# Drift mobility from peak times

The mobility $\mu$ of minority carriers can be found by injecting a short pulse into a semiconductor bar and timing its drift in a known field $E$. With one detector at distance $L$, the signal's peak time $t_p$ gives $\mu = L/(E\,t_p)$. With two detectors, at $L_1$ and $L_2$, the estimate uses only differences:

$$\mu=\frac{L_2-L_1}{E\,(t_2-t_1)}$$

The example is calculated for holes in n-type germanium at 300 K, which drift at $v=3800$ cm/s in a field of 2 V/cm. The pulse starts as a thin sheet across the whole bar, and recombination is left out.

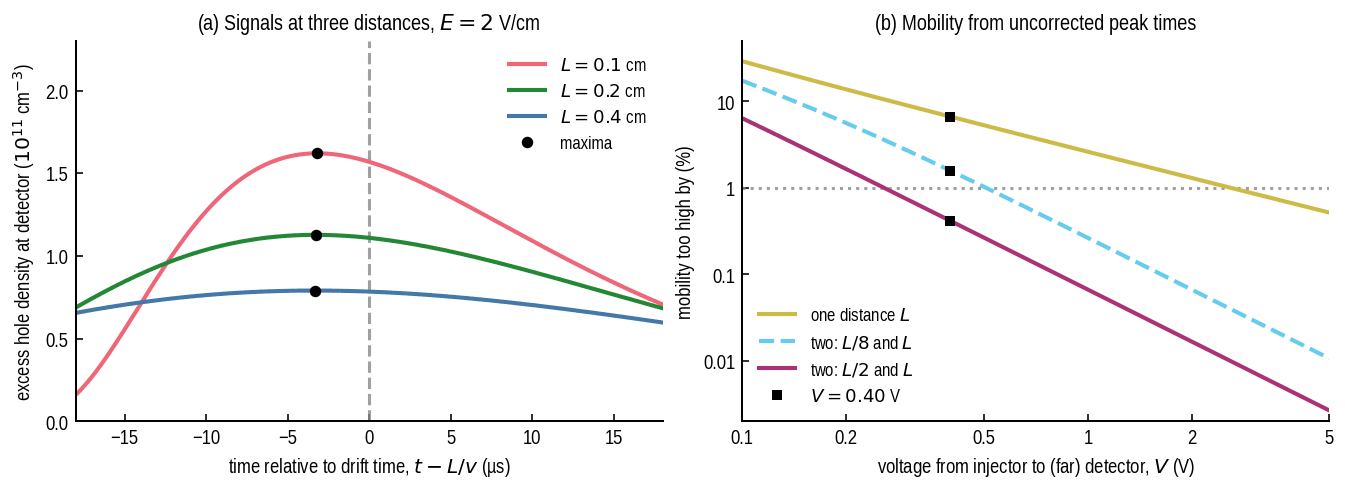

**Why differences help.** In panel (a), time zero is the moment when the centre of the pulse reaches each detector. All three maxima come before it, because the pulse spreads and loses height as it travels. For $L=0.2$ cm the drift time $L/v$ is 52.6 µs, but the peak comes at 49.3 µs. The ratio of these times makes the one-detector mobility about 7 % too high. The square on the yellow line in panel (b) marks this case.

The black dots lie almost on one vertical line. To leading order the peak is early by $D/v^2$, where $D$ is the diffusion coefficient, and this does not contain the distance. Subtracting two peak times therefore removes most of the shift. The square on the magenta line shows what remains when the salmon and green signals are combined.

**Setting the voltage.** Follow the yellow line from 0.5 to 5 V: the error falls by one decade, as $1/V$. Over the same span, count the decades on either of the other lines. They show that the leftover error falls as $1/V^2$. The dotted line marks an error of 1 %; where a curve crosses it, the axis gives the lowest voltage that meets this limit.

**Setting the near detector.** With the near detector at $rL$ and the far one at $L$, the leftover fractional error is approximately

$$\frac{1}{2r}\left(\frac{kT}{eV}\right)^2$$

when the voltage to the near detector, $rV$, is well above the thermal voltage $kT/e\approx0.026$ V. Moving the near detector from $L/2$ to $L/8$ lengthens the measured path but makes this error about four times larger, which is the gap between the magenta and dashed lines at high voltage.

Timing errors pull the other way. In the 0.40 V example, the interval between peaks is about 26 µs for $L/2$ and 45 µs for $L/8$. An error of 0.5 µs in that interval changes the mobility by about 1.9 % and 1.1 %, respectively. The closer pair suits sharply located peaks; the wider pair is more tolerant of poor timing.